## Conventions and model

**Object.** Threading dislocations in n-GaN, straight and parallel to the $c$ axis. Two layers, A and B, lie in one stack. Every line crosses both layers; none begins, ends or bends in them.

**Task.** Find the dislocation density of layer B from the capture kinetics, given the density of layer A.

**Symbols.**

- $q>0$: elementary charge. SI units; $\ln$ is the natural logarithm.
- $N_d$: donor density, all donors ionised. $\rho$: lines per area.
- $N_0$: electrons per length held permanently at the core.
- $n$: further electrons per length, captured during a filling pulse, with $n(0)=0$.
- $U$: potential energy of an electron at the core surface, zero in the neutral material between lines.
- $a$: rise of $U/kT$ per unit of $n$. Since $n$ is a number per length, $a$ is a length and $an$ is a pure number.

**Premises.** Trapped charge is smeared evenly along the line. Emission during the pulse is left out. The number of empty core states per length far exceeds $n$, so their depletion is left out as well.

**Signal.** The trapped concentration averaged over the volume is $N_T=\rho n$. It is plotted against $\log_{10}(1+t/\tau)$, with $\tau$ fitted separately in each layer. The slope of this plot is called $S$: trapped concentration per decade.

**Data of the exercise**, at 300 K:

| | layer A | layer B |
|---|---|---|
| $N_d$ (cm⁻³) | 10¹⁶ | 5 × 10¹⁷ |
| $S$ (cm⁻³ per decade) | 2.04 × 10¹⁴ | 3.24 × 10¹⁴ |
| $\rho$ (cm⁻²) | 5 × 10⁸, counted | sought |

The slopes are made-up readings, chosen to fit the model below. Their agreement with it therefore checks the algebra, not the material.

## Wrong attempt: the density found here is false

**Step 1.** Each trapped electron raises the barrier by the same amount. With the initial capture rate $r_0$ per length,

$$\frac{dn}{dt}=r_0e^{-an}=\frac{1}{a\tau}e^{-an},\qquad \tau=\frac{1}{ar_0}.$$

**Step 2.** Separate and integrate from $n(0)=0$:

$$\int_0^n e^{an'}dn'=\frac{e^{an}-1}{a}=\frac{t}{a\tau}
\quad\Rightarrow\quad n(t)=\frac1a\ln\!\left(1+\frac t\tau\right).$$

**Step 3.** Multiply by $\rho$ and change to decades:

$$S=\frac{\rho\ln 10}{a}.$$

**Step 4.** "Both layers are GaN at the same temperature, with the same kind of core. One trapped electron therefore raises the barrier equally in both: $a_B=a_A$."

**Step 5.** Then $a$ cancels from the ratio of slopes:

$$\rho_B=\rho_A\frac{S_B}{S_A}.$$

**Wrong answer:** $\rho_B$ = 7.94 × 10⁸ cm⁻².

## Symptom

The wrong answer is 1.59 times $\rho_A$. But every line crosses both layers, so $\rho_B=\rho_A$. The attempt needs an extra 2.94 × 10⁸ lines per cm² that exist in B and not in A. The stack has none.

The same conflict appears in $a$. Put the common density into step 3 and solve for $a=\rho\ln10/S$:

- layer A: $a$ = 56.4 nm;
- layer B: $a$ = 35.5 nm.

With one density, the two slopes demand two values of $a$.

## Faulty line

Step 4 is the faulty line. Steps 1 to 3 treat one layer at a time, and there $a$ may be a constant. Step 4 carries that constant into a layer with other doping.

The barrier is the work needed to bring an electron from neutral material to the core. That work depends on where the neutral material begins, hence on the screening radius, hence on $N_d$. Equal material, temperature and core do not fix this radius.

## Mended derivation

### 1. Screening cylinder

Let the core carry $N$ electrons per length. Around it the donors are stripped of free electrons out to a sharp radius $R$; beyond $R$ the material is neutral. The donor background is taken as uniform down to the axis. Neutrality per length gives

$$\pi R^2N_d=N,\qquad R=\sqrt{\frac{N}{\pi N_d}}.$$

The cylinders of different lines must not overlap, and $R$ must exceed the core radius $r_c$.

### 2. Barrier

Gauss's law gives the outward force on an electron at $r_c<r<R$:

$$F(r)=\frac{q^2}{2\pi\varepsilon_0\varepsilon_r}\,\frac{N-\pi N_dr^2}{r}.$$

Integrate from $r_c$ to $R$ and use $\pi N_dR^2=N$:

$$U(N)=\frac{q^2}{2\pi\varepsilon_0\varepsilon_r}\left[N\ln\frac{R}{r_c}-\frac N2+\frac{\pi N_dr_c^2}{2}\right].$$

### 3. Barrier rise per carrier

Differentiate at fixed $N_d$. Since $R\propto N^{1/2}$, the derivative of $\ln R$ is $1/(2N)$. The term $N\cdot 1/(2N)=1/2$ cancels the derivative of $-N/2$:

$$\frac{dU}{dN}=\frac{q^2}{2\pi\varepsilon_0\varepsilon_r}\ln\frac{R}{r_c}.$$

The added electron sits at the core, and the donor charge that balances it is exposed at $R$.

Define the length at which two elementary charges in the dielectric have interaction energy $kT$:

$$\ell=\frac{q^2}{4\pi\varepsilon_0\varepsilon_rkT}.$$

With $R_0$ the radius at $N=N_0$,

$$\boxed{\,a=2\ell\ln\frac{R_0}{r_c}=\ell\ln\frac{N_0}{\pi N_dr_c^2}\,}$$

At equal $N_0$, $r_c$, $\varepsilon_r$ and $T$, higher doping gives a smaller cylinder, a smaller $a$ and a steeper plot of $n$ against $\log_{10}(1+t/\tau)$.

### 4. Is the rise linear in $n$?

Insert $N=N_0+n$ into $U$ and subtract $U(N_0)$:

$$\frac{U(N_0+n)-U(N_0)}{kT}=an+\ell\left[(N_0+n)\ln\!\left(1+\frac n{N_0}\right)-n\right].$$

Write $x=n/N_0$. The bracket is $N_0[(1+x)\ln(1+x)-x]$. It vanishes at $x=0$, and its derivative with respect to $x$ is $N_0\ln(1+x)$, which lies between 0 and $N_0x$. Hence

$$0\le \frac{U(N_0+n)-U(N_0)}{kT}-an\le\delta(n),\qquad \delta(n)=\frac{\ell n^2}{2N_0}.$$

The condition $\delta\ll1$ suffices for the linear law: the barrier then departs from it by much less than $kT$. Logarithmic filling becomes visible when $an$ reaches order one. Both conditions can hold together if $N_0$ is large enough.

### 5. Capture law and comparison

Let the rate follow the Boltzmann factor of the barrier, with a prefactor that stays constant during the pulse. For $\delta\ll1$,

$$\frac{dn}{dt}=r_0e^{-an},\qquad n(t)=\frac1a\ln(1+ar_0t).$$

This is the logarithmic law of steps 1 and 2, now with $a$ tied to the layer. Step 3 holds in each layer with its own $a$, so

$$\boxed{\,\frac{\rho_B}{\rho_A}=\frac{S_B}{S_A}\,\frac{a_B}{a_A}\,}$$

For equal $N_0$, $r_c$, $\varepsilon_r$ and $T$, the difference of the two $a$ values is

$$a_A-a_B=\ell\ln\frac{N_{d,B}}{N_{d,A}}.$$

If the permanent charge also differs, replace the argument of the logarithm by $N_{d,B}N_{0,A}/(N_{d,A}N_{0,B})$. With equal $r_c$, $\varepsilon_r$ and $T$, step 4 would then be right if $N_0$ rose in proportion to $N_d$. Here $N_0$ is the same in both layers.

## Numbers for the two layers

**Parameters.** The permanent core charge is assumed to be $N_0$ = 0.3 electrons per nm, and the core radius is assumed to be $r_c$ = 0.5 nm. The model is dielectrically isotropic: the radial direction is assigned the compiled static value along $c$, $\varepsilon_r$ = 10.4 (Ioffe Institute, 300 K). All results below are those of this model.

These inputs give $\ell$ = 5.36 nm and:

| | layer A | layer B |
|---|---|---|
| $R_0$ (nm) | 97.7 | 13.8 |
| $U(N_0)$ (eV) | 0.397 | 0.234 |
| $a$ (nm) | 56.5 | 35.6 |

**Mended answer:** $\rho_B$ = 5.00 × 10⁸ cm⁻². This agrees with the density of layer A within one percent, as continuous lines require.

Both made-up readings lie close to one rising curve, whereas the horizontal line of step 4 passes through the reading of layer A and misses that of layer B. The curve is the slope $S=\rho\ln10/a$ against donor density for a single dislocation density $\rho$ = 5 × 10⁸ cm⁻², with $N_0$ = 0.3 electrons per nm, $r_c$ = 0.5 nm, $\varepsilon_r$ = 10.4 and $T$ = 300 K held fixed. The steeper filling in B thus follows from its doping, without extra lines.

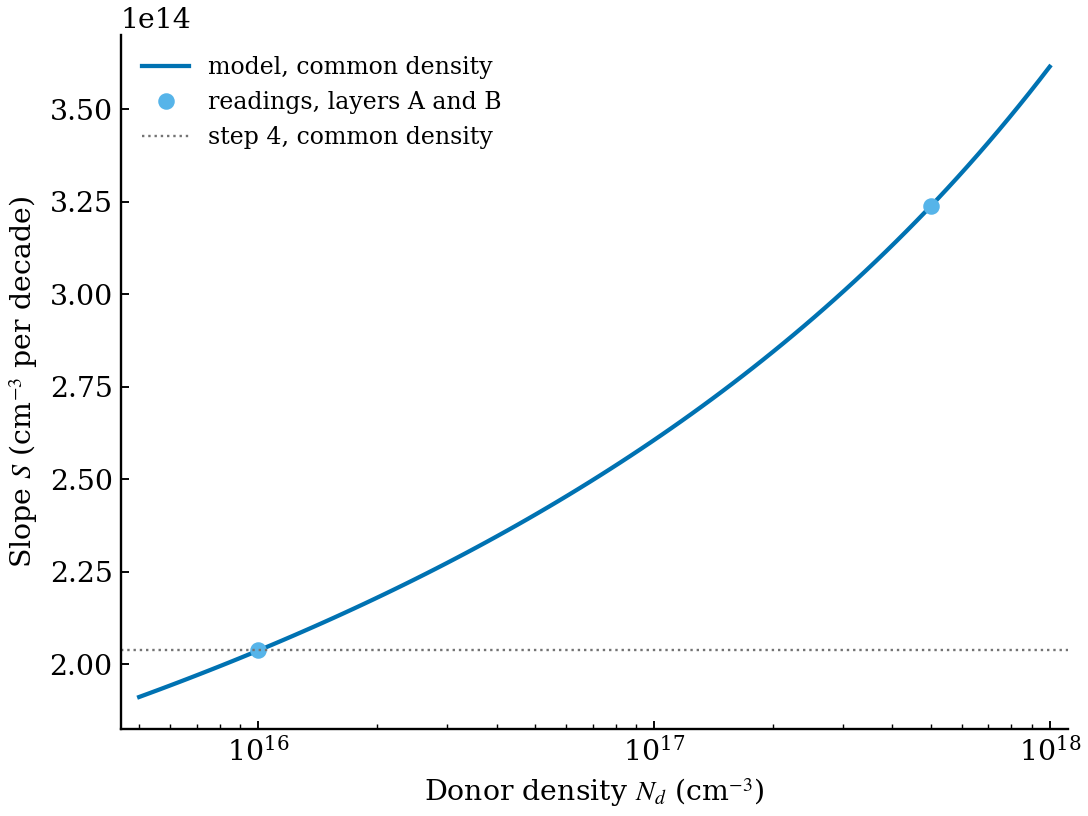

**Premise checks.** Take a filling window up to $n$ = 0.08 electrons per nm.

- For lines on a square grid, the spacing is 447 nm. The cylinder diameter in layer A at the end of the window is 220 nm, so the cylinders do not overlap. Those in B are smaller.
- At the end of the window $\delta$ = 0.0571. The full barrier therefore lengthens the filling time by at most 5.88 %. Numerical integration for layer B gives 3.06 %.
- The local rise per carrier is $a+\ell\ln(1+n/N_0)$. In layer B it grows by 3.56 % across the window. This change is smaller than the difference between $a_A$ and $a_B$, so curvature within one layer does not account for the symptom.

## Size of the error

### In the density

Divide the wrong density by the mended one:

$$\frac{\rho_B^{\text{wrong}}}{\rho_B}=\frac{a_A}{a_B}=1+\frac{\ln(N_{d,B}/N_{d,A})}{2\ln(R_{0,B}/r_c)}.$$

For the two layers the factor is 1.59: the wrong density is too high by 58.9 %. The dielectric constant cancels from this factor, so the choice of its direction does not affect it.

With layer A as reference, other dopings of layer B give:

| $N_{d,B}$ (cm⁻³) | $R_{0,B}$ (nm) | $a_B$ (nm) | wrong density / mended density |
|---|---|---|---|
| 3 × 10¹⁶ | 56.4 | 50.6 | 1.12 |
| 10¹⁷ | 30.9 | 44.2 | 1.28 |
| 5 × 10¹⁷ | 13.8 | 35.6 | 1.59 |

The factor also depends on the core radius. A larger $r_c$ reduces $\ln(R_{0,B}/r_c)$ and enlarges the error. With an assumed $r_c$ of 1 nm, the last row becomes 1.74.

### In the filling time

Suppose the initial rate $r_0$ of layer B is known and the pulse length for a chosen $n$ is sought. The capture law gives

$$t=\frac{e^{an}-1}{ar_0}.$$

Using $a_A$ in layer B multiplies this time by

$$\frac{t^{\text{wrong}}}{t}=\frac{a_B}{a_A}\,\frac{e^{a_An}-1}{e^{a_Bn}-1}.$$

At the end of the window the factor is 3.53. In the density $a$ enters as a ratio; here it enters through an exponential.

### In the time constant

The doping also changes $\tau=1/(ar_0)$. Let the initial rate be $r_0=KN_de^{-U(N_0)/kT}$, with the same capture coefficient $K$ in both layers. Then

$$\frac{\tau_A}{\tau_B}=\frac{a_B}{a_A}\,\frac{N_{d,B}}{N_{d,A}}\,\exp\!\left[\frac{U_A(N_0)-U_B(N_0)}{kT}\right].$$

The model gives 1.69 × 10⁴. A time constant fitted in layer A therefore cannot be carried into layer B either. This is why the slopes were defined with a separate $\tau$ for each layer.

## Check without core parameters

For continuous lines the density is common, so $a_A=\rho\ln10/S_A$ and $a_B=\rho\ln10/S_B$. Subtract, and insert the doping formula for $a_A-a_B$:

$$\rho=\frac{\ell\,\ln(N_{d,B}/N_{d,A})}{\ln10\,\left(1/S_A-1/S_B\right)}.$$

Neither $N_0$ nor $r_c$ appears. Each is taken as equal in the two layers, and the conditions of the model still apply: $\delta\ll1$, $R>r_c$ and cylinders that do not overlap. The counted density is not used either. The readings give $\rho$ = 5.01 × 10⁸ cm⁻², within one percent of the count in layer A.

Under step 4 the left side of $a_A-a_B=\ell\ln(N_{d,B}/N_{d,A})$ would be zero, while the right side is 21.0 nm. That difference is the doping dependence which the wrong attempt dropped.